# Appendix: Kinetic and transport currents of oxygen reduction at a rotating disk in a copper bath

## A.1 Model and conventions

An acidic copper bath contains dissolved oxygen, which is reduced at the cathode alongside copper deposition:

$$\mathrm{O_2 + 4H^+ + 4e^- \to 2H_2O}.$$

The symbol $i$ denotes the partial current density of this side reaction, and cathodic current densities count as positive. At a fixed interfacial potential, $i$ is the total current density with oxygen minus that without oxygen, on the premise that the copper partial current is the same in both cases.

The cathode is a flat disk that rotates at angular velocity $\omega$ in steady laminar flow. Oxygen has bulk concentration $c_b$ and surface concentration $c_s$, and it is consumed at the disk alone. The reverse reaction is absent, and the proton concentration is uniform.

The surface mechanism is an assumed one. Oxygen adsorbs as atoms in equilibrium with the solution at the surface, $\mathrm{O_2 + 2{*} \rightleftharpoons 2O{*}}$, with equilibrium constant $K$ and coverage $\theta\ll1$. Hence $\theta=\sqrt{Kc_s}$. Each adsorbed atom is then reduced with two electrons at the rate $k\theta$ per area, where $k$ depends on the fixed potential. This gives

$$i=2Fk\sqrt{Kc_s},\qquad i_k=2Fk\sqrt{Kc_b}.$$

The kinetic current density $i_k$ is the value of $i$ at $c_s=c_b$. The reaction order in oxygen is $m=1/2$.

The model parameters are an assumed diffusion coefficient $D$ of 2 × 10⁻⁵ cm²/s, an assumed kinematic viscosity $\nu$ of 0.01 cm²/s, an assumed $c_b$ of 0.25 mol/m³ and an assumed $i_k$ of 1.5 mA/cm². The analyst knows $D$, $\nu$ and $c_b$, but has to find $i_k$ from readings of $i$ at several $\omega$.

## A.2 The Levich current

Let $z$ be the distance from the disk. Close to the disk, the von Kármán flow has the axial velocity

$$v_z=-a\,\omega^{3/2}\nu^{-1/2}z^2,$$

with $a$ = 0.51023. The concentration layer is taken to lie within the region where this leading term holds. Oxygen is neutral, so its flux has no migration term, and the steady balance is $D\,c''=v_z c'$.

With $z=\ell\zeta$ and $\ell=D^{1/3}\nu^{1/6}\omega^{-1/2}$, the balance becomes

$$\frac{d^2c}{d\zeta^2}=-a\zeta^2\frac{dc}{d\zeta},\qquad \frac{dc}{d\zeta}=\left.\frac{dc}{d\zeta}\right|_0e^{-a\zeta^3/3}.$$

Integration from the surface to the bulk gives $c_b-c_s=\Lambda\,(dc/d\zeta)_0$, where

$$\Lambda=\int_0^\infty e^{-a\zeta^3/3}\,d\zeta=\Gamma\!\left(\tfrac43\right)\left(\frac3a\right)^{1/3}.$$

The surface flux is $D(c_b-c_s)/(\Lambda\ell)$. Four electrons pass per molecule, so

$$i=i_L\left(1-\frac{c_s}{c_b}\right),\qquad i_L=B\sqrt\omega,\qquad B=\frac{4F D^{2/3}\nu^{-1/6}c_b}{\Lambda}.$$

The factor $1/\Lambda$ is 0.620. For $\omega$ in s⁻¹ and current densities in mA/cm², $B$ is 0.0950 mA s$^{1/2}$ cm⁻².

## A.3 A wrong attempt: the linear plot for a half-order reaction

**This attempt is wrong, and so is its answer.** It uses four noise-free readings computed from the half-order model. The last column belongs to the wrong fit.

| $\omega$ (s⁻¹) | $i_L$ (mA/cm²) | $i$ (mA/cm²) | $1/i$ (cm²/mA) | wrong fit of $1/i$ (cm²/mA) |
|---|---|---|---|---|
| 25 | 0.475 | 0.435 | 2.298 | 2.289 |
| 100 | 0.950 | 0.727 | 1.375 | 1.402 |
| 225 | 1.43 | 0.906 | 1.104 | 1.107 |
| 400 | 1.90 | 1.02 | 0.9798 | 0.9592 |

The attempt starts from the transport relation

$$\frac{c_s}{c_b}=1-\frac{i}{B\sqrt\omega}.\tag{W1}$$

It then sets the current proportional to the surface concentration:

$$i=i_k\frac{c_s}{c_b}.\tag{W2}$$

Elimination of $c_s$ leads to

$$\frac1i=\frac1{i_k}+\frac1{B\sqrt\omega}.\tag{W3}$$

An unweighted least-squares line of $1/i$ against $\omega^{-1/2}$ has the intercept 0.516 cm²/mA. Its reciprocal is the attempt's answer:

**Wrong answer:** $i_k$ = 1.94 mA/cm².

The squared correlation coefficient of the fit is 0.9988. This high value does not protect the answer, since the readings were computed with $i_k$ = 1.5 mA/cm².

## A.4 The symptom

The slope of the line gives it away. According to (W3), the slope equals $1/B$. Its reciprocal is 0.113 mA s$^{1/2}$ cm⁻², which exceeds the value of $B$ found from $D$, $\nu$ and $c_b$. If the excess is put into the electron number, the fit yields

$$n_{\rm app}=4\,\frac{B_{\rm app}}{B},$$

which is 4.75. The reduction of one oxygen molecule to water takes four electrons, so the fitted number contradicts the reaction equation.

A second symptom needs no value of $D$, $\nu$ or $c_b$. If (W3) held, every pair of readings would give the same slope. The two slowest rotations give an apparent electron number of 4.56, and the two fastest give 5.64. The plot is therefore curved. The residuals show the same: the readings at both ends lie above the fitted line, and the two in the middle lie below it.

## A.5 The faulty line

The faulty line is (W2). It assigns reaction order one to a reaction whose rate law is

$$i=i_k\left(\frac{c_s}{c_b}\right)^{1/2}.$$

Line (W1) is a statement about transport and holds for any reaction order. The step from (W1) and (W2) to (W3) is correct algebra, so (W3) inherits its error from (W2).

## A.6 The mended derivation

For a general order $m>0$, the kinetic and transport relations are

$$i=i_k\left(\frac{c_s}{c_b}\right)^m,\qquad \frac{c_s}{c_b}=1-\frac{i}{i_L}.$$

Together they give

$$i=i_k\left(1-\frac{i}{B\sqrt\omega}\right)^m.\tag{1}$$

Between $i=0$ and $i=i_L$ the left side rises and the right side falls to zero, so there is one solution.

**Order one.** Division of (1) by $i\,i_k$ at $m=1$ gives the Koutecký–Levich equation

$$\frac1i=\frac1{i_k}+\frac1{B\sqrt\omega}.\tag{2}$$

Its premises are those of A.1 and A.2, with an irreversible reaction of first order in the transported reactant in place of the half-order mechanism.

**Order one half.** Squaring (1) at $m=1/2$ and dividing by $i^2i_k^2$ gives

$$\frac1{i^2}-\frac1{i\,i_L}-\frac1{i_k^2}=0.$$

The positive root for $1/i$ is

$$\frac1i=\frac1{2i_L}+\sqrt{\frac1{4i_L^2}+\frac1{i_k^2}}.\tag{3}$$

This equation produced the readings in the table. It replaces the straight line (W3) by a curve with the same intercept $1/i_k$.

The plot below shows equation (3) for $i_k$ = 1.5 mA/cm² and $B$ = 0.0950 mA s$^{1/2}$ cm⁻², together with the four readings and the line fitted to them in A.3. Over the range of the readings the curve and the line nearly coincide. Toward $\omega^{-1/2}=0$ they separate: the curve flattens and ends at 0.667 cm²/mA, while the line runs down to 0.516 cm²/mA.

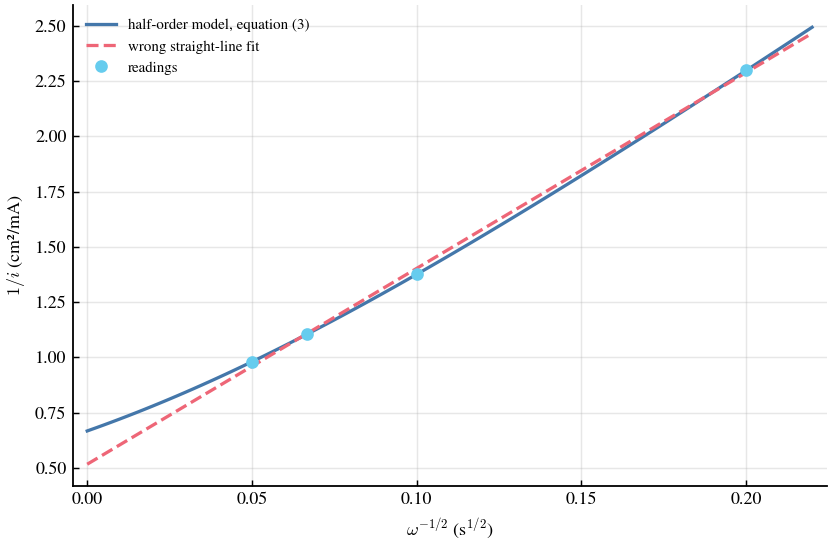

**A plot that is straight.** Raising (1) to the power $1/m$ gives

$$i^{1/m}=i_k^{1/m}-\frac{i_k^{1/m}}{B}\,\frac{i}{\sqrt\omega}.\tag{4}$$

For the half-order reaction, $i^2$ is therefore plotted against $i/\sqrt\omega$. The intercept is $i_k^2$, and the intercept divided by the negative of the slope is $B$. A least-squares line through the same four readings gives

**Mended answer:** $i_k$ = 1.50 mA/cm².

It also gives $B$ = 0.0950 mA s$^{1/2}$ cm⁻², hence an electron number of 4. Both symptoms are gone.

**Finding the order.** Since $B$ is known from $D$, $\nu$, $c_b$ and the four-electron reaction, the order need not be guessed. The logarithm of (1) is

$$\ln\frac{i}{i_k}=m\ln\left(1-\frac{i}{B\sqrt\omega}\right).$$

The unknown $i_k$ cancels between two readings $p$ and $q$:

$$m=\frac{\ln(i_p/i_q)}{\ln\left[(1-i_p/i_{L,p})/(1-i_q/i_{L,q})\right]}.\tag{5}$$

The slowest and the fastest rotation give $m$ = 0.500. This test comes before the choice between (2) and (4).

## A.7 Why the error has a definite sign

Let $y=1/i$, $x=1/i_L$ and $r=i/i_L=x/y$. The ratio $r$ lies between 0 and 1 and measures how close the current is to the transport limit. Equation (1) gives the curve in parametric form:

$$y=\frac{(1-r)^{-m}}{i_k},\qquad x=\frac{r(1-r)^{-m}}{i_k}.$$

Its slope is

$$\frac{dy}{dx}=\frac{m}{1-(1-m)r}.\tag{6}$$

The slope equals one at every $r$ if $m=1$. For $m<1$ it rises from $m$ at $r\to0$ to one at $r\to1$. Because $x$ rises with $r$, the curve is then strictly convex.

The least-squares slope is an average of the slopes between pairs of readings, with positive weights $(x_p-x_q)^2$. Each pair slope lies between $m$ and 1, and so does their average. The apparent electron number is four divided by this average. For $m=1/2$ it therefore lies between 4 and 8.

The sign of the error in $i_k$ follows from convexity. The residual, curve minus fitted line, is itself convex. A least-squares fit makes the sum of the residuals and the sum of the residuals times $x$ vanish. For three or more distinct rotation rates, the residuals must then run from positive through negative to positive. To the left of the readings the residual stays positive. At $x=0$ the fitted line thus lies below $1/i_k$, and its reciprocal intercept overestimates $i_k$.

A line drawn over a narrow range of rotation rates approaches the tangent. Its intercept is $y-x\,dy/dx$, so the apparent kinetic current obeys

$$\frac{i_{k,\rm app}}{i_k}=(1-r)^{m-1}\left[1-(1-m)r\right].\tag{7}$$

This ratio is one at $r=0$. The derivative of its logarithm is

$$\frac{d}{dr}\ln\frac{i_{k,\rm app}}{i_k}=\frac{m(1-m)\,r}{(1-r)\left[1-(1-m)r\right]}.$$

It is positive for $m<1$ and negative for $m>1$. The tangent therefore overestimates $i_k$ for orders below one and underestimates it for orders above one.

## A.8 Size of the error in the copper bath

For the four readings together, the wrong line overestimates $i_k$ by 29.2 % and the electron number by 18.7 %. These figures belong to the model bath with its assumed parameters.

The half-order forms of (6) and (7) show how the error is shared between the two quantities:

$$\frac{n_{\rm app}}4=2-r,\qquad \frac{i_{k,\rm app}}{i_k}=\frac{1-r/2}{\sqrt{1-r}}=1+\frac{r^2}8+\dots$$

| Tangent at $\omega$ (s⁻¹) | $r$ | $i_{k,\rm app}/i_k$ | $n_{\rm app}$ |
|---|---|---|---|
| 25 | 0.916 | 1.87 | 4.34 |
| 400 | 0.537 | 1.08 | 5.85 |

Toward slow rotation, $r$ approaches one: the apparent electron number tends to the correct value of four, while the error in $i_k$ grows without bound. Toward fast rotation, $r$ approaches zero: the apparent $i_k$ becomes correct, while the apparent electron number tends to eight. A plausible electron number from slow rotation therefore does not validate the intercept.

The wrong order also spoils predictions for a bath with less oxygen. Let $c_b$ fall to one quarter at the same potential, with $\omega$ = 100 s⁻¹. The wrong attempt scales both $i_k$ and $B$ by one quarter, and its fitted line predicts a side current of 0.178 mA/cm². In the half-order model, $B$ falls to one quarter, but $i_k$ falls to one half. Equation (3) then gives 0.218 mA/cm². The wrong attempt underestimates the oxygen current by 18.1 %, and with it the charge that passes through the cathode without depositing copper.